Dear colleague,

The first calculation below, for the Br⁻ yield of your hot LaB₆ ioniser, is **wrong**: it uses the ionisation energy and the positive-ion sign of the exponent. Its premises are sound, and I keep them for the repair.

**Premises**

The surface is a uniform conductor of work function $W$ at temperature $T$, with no applied field and no space charge. Every arriving atom leaves again as a neutral atom, a negative ion or a positive ion. The outgoing fluxes $\Gamma_0$, $\Gamma_m$, $\Gamma_p$ stand in the proportions of a gas in equilibrium with the surface. The three charge states are given the same mass and one level each, with statistical weights $g_0$, $g_m$, $g_p$.

The electron affinity $A$ is the energy needed to take the extra electron from the negative ion, and the ionisation energy $I$ is that needed to take one from the atom. Both are positive. With $k$ for Boltzmann's constant, I seek the yield $\beta=\Gamma_m/(\Gamma_0+\Gamma_m)$ as a function of $kT$.

As a model of bromine on LaB₆ I assume $W$ = 2.7 eV, $A$ = 3.4 eV, $I$ = 12 eV, $g_0$ = 4, $g_m$ = 1 and $g_p$ = 5, all independent of temperature. Every number below belongs to this model. You run it at 1500 K with a supply $\Phi$ of 10¹⁵ atoms per second.

**The wrong attempt**

Making an ion, the argument runs, costs the ionisation energy, and the surface pays back its work function:

$$\Delta E=I-W.\qquad\text{(1, wrong)}$$

The Boltzmann ratio of ions to atoms is

$$\frac{\Gamma_m}{\Gamma_0}=\frac{g_m}{g_0}\,e^{-\Delta E/kT},\qquad(2)$$

so that

$$\beta_{\rm wrong}=\frac{1}{1+(g_0/g_m)\,e^{(I-W)/kT}}.\qquad\text{(3, wrong)}$$

This gives a yield of 1.42 × 10⁻³². With $q$ the elementary charge, the current $q\Phi\beta_{\rm wrong}$ is 2.27 × 10⁻³⁶ A, or one ion every 7.06 × 10¹⁶ s.

**The symptom**

You can reject (3) without measuring anything. Differentiation gives

$$\frac{\partial\beta_{\rm wrong}}{\partial W}=+\frac{\beta_{\rm wrong}(1-\beta_{\rm wrong})}{kT}>0,$$

and $\beta_{\rm wrong}\to1$ as $W\to\infty$. A surface that binds its electrons infinitely strongly would thus hand one to every atom. Moreover, $A$ is absent from (3), so the yield would not depend on how firmly the ion holds its extra electron.

**The faulty line**

The fault is in (1). That line is the energy balance for moving an electron from the atom into the solid, which makes Br⁺. To make Br⁻, the electron must travel the other way: lifting it out of the solid costs $W$, and attaching it to the atom returns $A$. Both the atomic energy and the sign of $W$ have to change.

**The mended derivation**

Take as zero of energy a neutral atom and an electron at rest outside the surface, beyond the range of the image force. The solid is then an electron reservoir of chemical potential $\mu=-W$. A state with energy $E$ and $N$ extra electrons has the grand-canonical weight $g\,e^{-(E-\mu N)/kT}$:

| State | $N$ | $E$ | $E-\mu N$ | Weight |
|---|---|---|---|---|
| Br | $0$ | $0$ | $0$ | $w_0=g_0$ |
| Br⁻ | $+1$ | $-A$ | $W-A$ | $w_m=g_m\,e^{(A-W)/kT}$ |
| Br⁺ | $-1$ | $I$ | $I-W$ | $w_p=g_p\,e^{(W-I)/kT}$ |

The densities $n$ are proportional to these weights. For mass $M$, the Maxwell distribution gives a one-way flux $n\sqrt{kT/2\pi M}$, with the same factor for all three states. Equation (2) therefore holds with $\Delta E=W-A$, and $\beta=w_m/(w_0+w_m)$ is the Saha–Langmuir yield

$$\boxed{\beta=\frac{1}{1+(g_0/g_m)\,e^{(W-A)/kT}}}\qquad(4)$$

Counting the positive ions as well, the negative fraction of everything that leaves is $\beta/(1+\epsilon)$, where $\epsilon=w_p/(w_0+w_m)$. Here $\epsilon$ = 1.24 × 10⁻³³, which is negligible.

The symptom is gone: $\partial\beta/\partial W=-\beta(1-\beta)/kT<0$, and $\beta\to0$ as $W\to\infty$. The yield passes through one half at $W=A-kT\ln(g_0/g_m)$, which is 3.22 eV.

**The size of the error**

Equation (4) gives $\beta$ = 0.983 and a current $q\Phi\beta$ of 1.57 × 10⁻⁴ A. The wrong attempt is too low by a factor of 6.9 × 10³¹. The table adds two higher assumed work functions.

| $W$ (eV) | $\beta$ | $\beta_{\rm wrong}$ | $\beta/\beta_{\rm wrong}$ |
|---|---|---|---|
| 2.7 | 0.983 | 1.42 × 10⁻³² | 6.9 × 10³¹ |
| 3.2 | 0.540 | 6.78 × 10⁻³¹ | 8.0 × 10²⁹ |
| 3.7 | 0.0240 | 3.24 × 10⁻²⁹ | 7.4 × 10²⁶ |

The two formulas cross at $W=(A+I)/2$, here 7.70 eV, and below that value (3) underestimates the yield.

The two yields run in opposite directions: (4) stays near one at low work function and falls exponentially above about 3.22 eV, while (3) climbs towards one as the surface binds its electrons more strongly. Both are plotted on a logarithmic scale against $W$, with $T$ = 1500 K, $A$ = 3.4 eV, $I$ = 12 eV, $g_0$ = 4 and $g_m$ = 1 held fixed. The gap between the curves at $W$ = 2.7 eV is the factor of 6.9 × 10³¹ by which the wrong attempt fails for your ioniser.

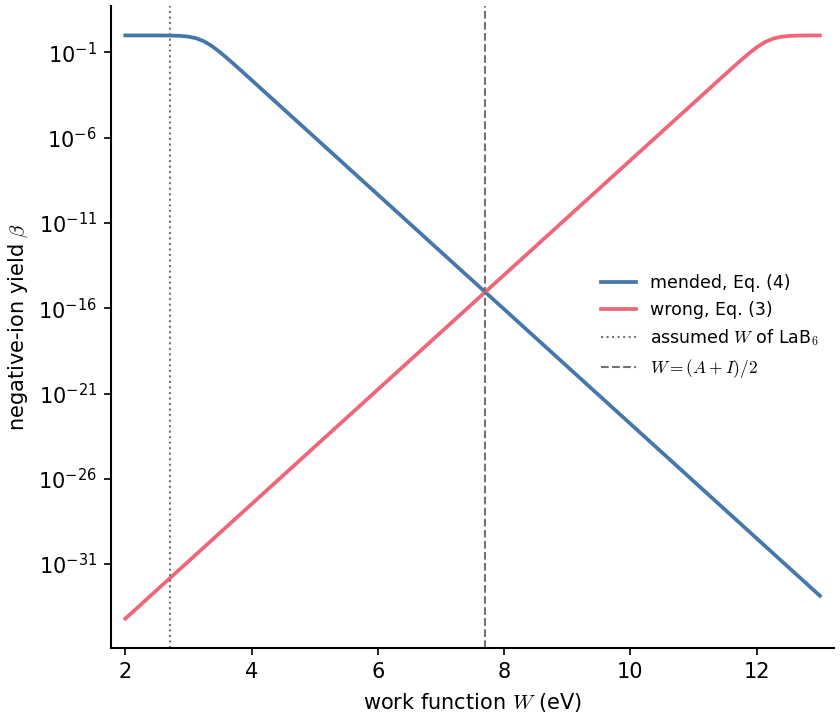

Half a repair does not suffice. If you replace $I$ by $A$ in (3) but keep the sign, you get 0.00111 at $W$ = 2.7 eV, too low by a factor of 885. If you reverse the sign but keep $I$, you come out a deceptive 1.8 % too high at that work function, but too high by a factor of 41.7 at 3.7 eV.

To separate (3) from (4) with your own data, plot $\ln[\beta/(1-\beta)]$ against $1/kT$. The wrong formula predicts a straight line of slope $W-I$ = −9.3 eV, so that heating raises the yield. The mended one predicts the slope $A-W$ = 0.70 eV, so that in this model heating lowers it.